\section*{Mean number of memory cells crossed by an oblique track}

An ion that passes obliquely through the sensitive layer of a memory array moves sideways as it descends, so it can cross several cells. We derive the mean number of cells crossed when the position and the azimuth of the track are random. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Premises}

\begin{enumerate}
\item The sensitive layer is the slab $0\le z\le h$, with $z$ measured downward from its upper face.
\item The planes $x=ia$ and $y=jb$, for all integers $i$ and $j$, cut the slab into boxes of sides $a$, $b$ and $h$. Each box is one cell. The cells thus fill the layer without gaps, and the array has no edge.
\item The track is a straight line of zero width that passes through the whole layer. Its polar angle $\theta$, measured from the normal to the layer, is fixed, with $0\le\theta<\pi/2$. Its azimuth $\varphi$ is measured from the $x$ axis.
\item The origin is placed at a corner of the cell that the track enters, and the entry point is $(ua,vb,0)$. The numbers $u$ and $v$ are uniform on $[0,1)$, the azimuth is uniform on $[0,2\pi)$, and the three are independent.
\item A cell counts as crossed if the track passes through its interior, however short the path there.
\end{enumerate}

Let $N$ be the number of cells crossed by one track. An overbar denotes the mean over $u$ and $v$ at fixed azimuth, and angle brackets denote the mean over position and azimuth together. We seek $\langle N\rangle$.

\subsection*{Step 1: reduce the problem to a plane}

\textbf{Predict.} Seen from above, the part of the track inside the layer is a segment. How long is it, and does it determine which cells are crossed?

The unit vector along the track is $(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. To descend by $h$, the track must run a distance $h/\cos\theta$. Multiplying the first two components by this distance gives the sideways displacements
\begin{equation}\label{eq:proj}
\Delta x=L\cos\varphi,\qquad \Delta y=L\sin\varphi,\qquad L=h\tan\theta .
\end{equation}
The walls of the cells are vertical, so the coordinates $x$ and $y$ of a point in the layer decide which cell contains it. The track therefore crosses a cell if and only if its projection, a segment of length $L$, passes through the interior of that cell's rectangle. From here on we count rectangles met by a segment in a plane grid.

\subsection*{Step 2: count lines instead of cells}

\textbf{Predict.} The segment crosses $n_x$ of the lines $x=ia$ and $n_y$ of the lines $y=jb$. How many cells does it visit? Could it visit one of them twice?

First set aside the segments that start or end on a grid line or pass through a grid corner. At fixed azimuth, the entry points of those that start or end on a grid line lie on finitely many straight lines within the entry cell. The same holds for those that pass through a corner, because finitely many corners lie within reach, and each is reached from entry points on a single line. Lines have zero area, so these segments have probability zero. Since $N$ is bounded for a given $L$, they contribute nothing to the mean.

Now follow any other segment from its start. It begins inside one cell, and each crossing of a grid line takes it into a neighbouring cell. A rectangle is convex, so a straight line meets it in a single interval, and a cell once left is not entered again. Each crossing therefore adds one new cell:
\begin{equation}\label{eq:count}
N=1+n_x+n_y .
\end{equation}

\subsection*{Step 3: average over position}

Hold the azimuth fixed and measure the displacement along $x$ in units of the pitch:
\begin{equation}\label{eq:s}
s=\frac{|\Delta x|}{a}=k+f ,
\end{equation}
where $k$ is a non-negative integer and $0\le f<1$.

\textbf{Predict.} Which values can $n_x$ take, and with what probabilities? Does the mean retain a trace of the rounding to whole numbers?

Take $\Delta x\ge0$ first. The coordinate $x/a$ runs from $u$ to $u+s$, and a line is crossed each time it passes an integer. As $u$ lies between 0 and 1, the number of integers passed is
\begin{equation}\label{eq:floor}
n_x=\lfloor u+s\rfloor=
\begin{cases}
k, & u<1-f,\\
k+1, & u>1-f,
\end{cases}
\end{equation}
where $\lfloor\cdot\rfloor$ denotes the integer part. Since $u$ is uniform, the two cases have probabilities $1-f$ and $f$. Hence
\begin{equation}\label{eq:nx}
\overline{n_x}=k(1-f)+(k+1)f=k+f=\frac{|\Delta x|}{a}.
\end{equation}
The rounding has dropped out, whether the displacement is shorter or longer than the pitch.

For $\Delta x<0$, reflect the plane by $x\to a-x$. This maps the grid onto itself, reverses the sign of $\Delta x$, and replaces $u$ by $1-u$, which is also uniform. Equation~(\ref{eq:nx}) therefore holds for both signs. The same argument with $v$ and $b$ in place of $u$ and $a$ gives $\overline{n_y}=|\Delta y|/b$.

The mean of a sum is the sum of the means. Inserting both results and Eq.~(\ref{eq:proj}) into the mean of Eq.~(\ref{eq:count}) gives
\begin{equation}\label{eq:fixed}
\overline{N}(\varphi)=1+L\left(\frac{|\cos\varphi|}{a}+\frac{|\sin\varphi|}{b}\right).
\end{equation}

\subsection*{Step 4: average over azimuth}

\textbf{Predict.} Which number replaces $|\cos\varphi|$ when the azimuth is averaged: $1/2$, $1/\sqrt{2}$ or $2/\pi$?

The azimuth is independent of the position, so $\langle N\rangle$ is the average of Eq.~(\ref{eq:fixed}) with the weight $1/(2\pi)$. The four quadrants contribute equally to the integral of $|\cos\varphi|$, and in the first the cosine is non-negative:
\begin{equation}\label{eq:cos}
\frac{1}{2\pi}\int_0^{2\pi}|\cos\varphi|\,d\varphi
=\frac{4}{2\pi}\int_0^{\pi/2}\cos\varphi\,d\varphi
=\frac{2}{\pi}\Big[\sin\varphi\Big]_0^{\pi/2}=\frac{2}{\pi}.
\end{equation}
The function $|\sin\varphi|$ is the same periodic function shifted by $\pi/2$, so it has the same mean. The mean numbers of lines crossed are then
\begin{equation}\label{eq:lines}
\langle n_x\rangle=\frac{2L}{\pi a},\qquad \langle n_y\rangle=\frac{2L}{\pi b}.
\end{equation}
Adding the entry cell and substituting $L=h\tan\theta$ gives the result, valid under premises 1 to 5:
\begin{equation}\label{eq:result}
\boxed{\langle N\rangle=1+\frac{2h\tan\theta}{\pi}\left(\frac{1}{a}+\frac{1}{b}\right)}
\end{equation}

\subsection*{Step 5: check by an area argument}

A second route to Eq.~(\ref{eq:fixed}) dispenses with counting lines. Fix the azimuth and one target cell, and let $H$ be the set of all entry points in the plane whose tracks cross that cell.

\textbf{Predict.} What shape is $H$, and how is its area related to $\overline{N}(\varphi)$?

An entry point belongs to $H$ if moving it by some fraction of $(\Delta x,\Delta y)$ brings it into the target. Thus $H$ is the region swept out by sliding the target rectangle through $(-\Delta x,-\Delta y)$. This region is a rectangle of sides $a+|\Delta x|$ and $b+|\Delta y|$ with two opposite corners cut off, each a right triangle of legs $|\Delta x|$ and $|\Delta y|$. Its area is
\begin{equation}\label{eq:area}
\begin{aligned}
A_H&=(a+|\Delta x|)(b+|\Delta y|)-|\Delta x|\,|\Delta y|\\
&=ab+b|\Delta x|+a|\Delta y| .
\end{aligned}
\end{equation}
Every other cell has a copy of $H$, shifted by a grid vector. The probability that a given cell is crossed is the area that its copy shares with the entry cell, divided by $ab$, and $\overline{N}$ is the sum of these probabilities over all cells. Shifted back, the shared pieces are the parts into which the grid cuts $H$, so their areas add up to $A_H$. Hence
\begin{equation}\label{eq:check}
\overline{N}(\varphi)=\frac{A_H}{ab}=1+\frac{|\Delta x|}{a}+\frac{|\Delta y|}{b},
\end{equation}
in agreement with Eq.~(\ref{eq:fixed}).

\subsection*{Step 6: draw the consequences}

\textbf{Predict.} What happens at normal incidence? What happens if both pitches are halved at fixed $h$ and $\theta$? Which azimuth gives the largest mean?

At $\theta=0$ the projection shrinks to a point, and Eq.~(\ref{eq:result}) gives one cell. Halving both pitches doubles $1/a+1/b$, so it doubles the mean number of additional cells, $\langle N\rangle-1$.

For the dependence on azimuth, take $L>0$. By the symmetry of Eq.~(\ref{eq:fixed}) it suffices to consider the first quadrant, where the addition theorem for the cosine gives
\begin{equation}\label{eq:phase}
\frac{\cos\varphi}{a}+\frac{\sin\varphi}{b}
=\sqrt{\frac{1}{a^2}+\frac{1}{b^2}}\,\cos(\varphi-\varphi_*),
\qquad \tan\varphi_*=\frac{a}{b}.
\end{equation}
This expression peaks at $\varphi_*$ and falls on either side, so its least value lies at an end of the quadrant, for motion along the longer pitch. Therefore
\begin{equation}\label{eq:bounds}
1+\frac{L}{\max(a,b)}\le\overline{N}(\varphi)\le 1+L\sqrt{\frac{1}{a^2}+\frac{1}{b^2}} .
\end{equation}

\subsection*{Numerical illustration}

Take a model static random-access memory (SRAM) array of the 65~nm generation, with a sensitive layer of thickness $h=1000$~nm and tracks at $\theta=60^\circ$. The pitches are assumed parameters of the model: $a=1000$~nm and $b=500$~nm.

\textbf{Predict.} Can a track stay within one cell? Which family of grid lines is crossed more often? Estimate $\langle N\rangle$.

Equation~(\ref{eq:proj}) gives $L=1732$~nm. This exceeds the diagonal of a cell, $\sqrt{a^2+b^2}=1118$~nm, so the projection cannot fit inside one rectangle. Equation~(\ref{eq:lines}) gives
\begin{equation}
\langle n_x\rangle=1.10,\qquad \langle n_y\rangle=2.21,
\end{equation}
so the more closely spaced lines $y=jb$ are crossed more often. By Eq.~(\ref{eq:bounds}), the mean at fixed azimuth ranges from 2.73 cells for motion along $x$ to 4.87 cells at $\varphi_*=63.4^\circ$. For random azimuth, Eq.~(\ref{eq:result}) gives the mean number of cells crossed in the model array:
\begin{equation}
\langle N\rangle=1+\langle n_x\rangle+\langle n_y\rangle=4.31.
\end{equation}

The mean number of cells crossed peaks at $\varphi_*=63.4^\circ$ and at its mirror image about the $y$ axis, and it dips wherever the track runs parallel to one family of grid lines and so crosses none of them. The figure shows $\overline{N}(\varphi)$ and its parts $\overline{n_x}$ and $\overline{n_y}$ against the azimuth for $L=1732$ nm, $a=1000$ nm and $b=500$ nm, with the average $\langle N\rangle$ as a horizontal line. The dip is deepest for motion along $x$, where the track misses the more closely spaced lines $y=jb$.

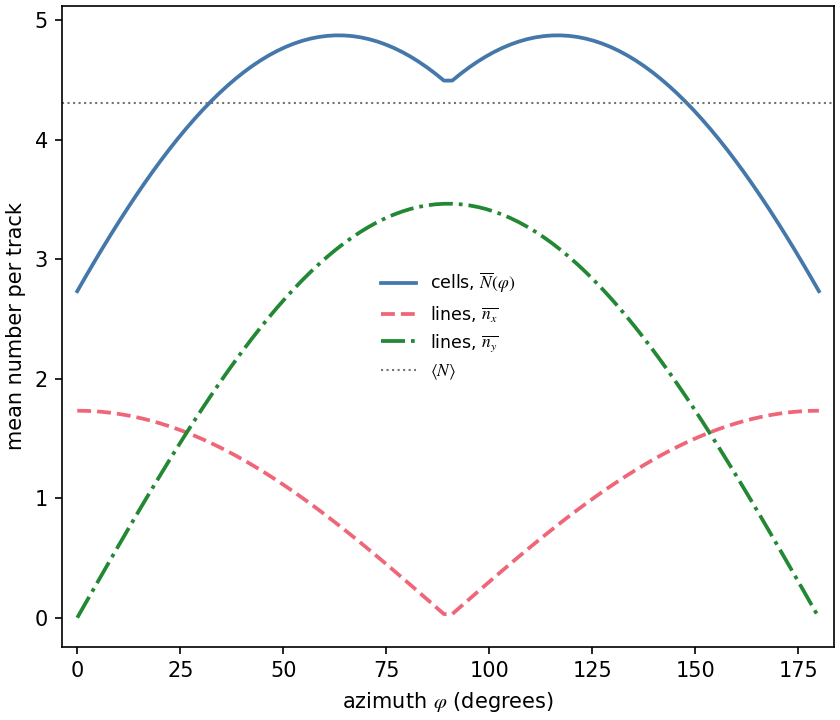

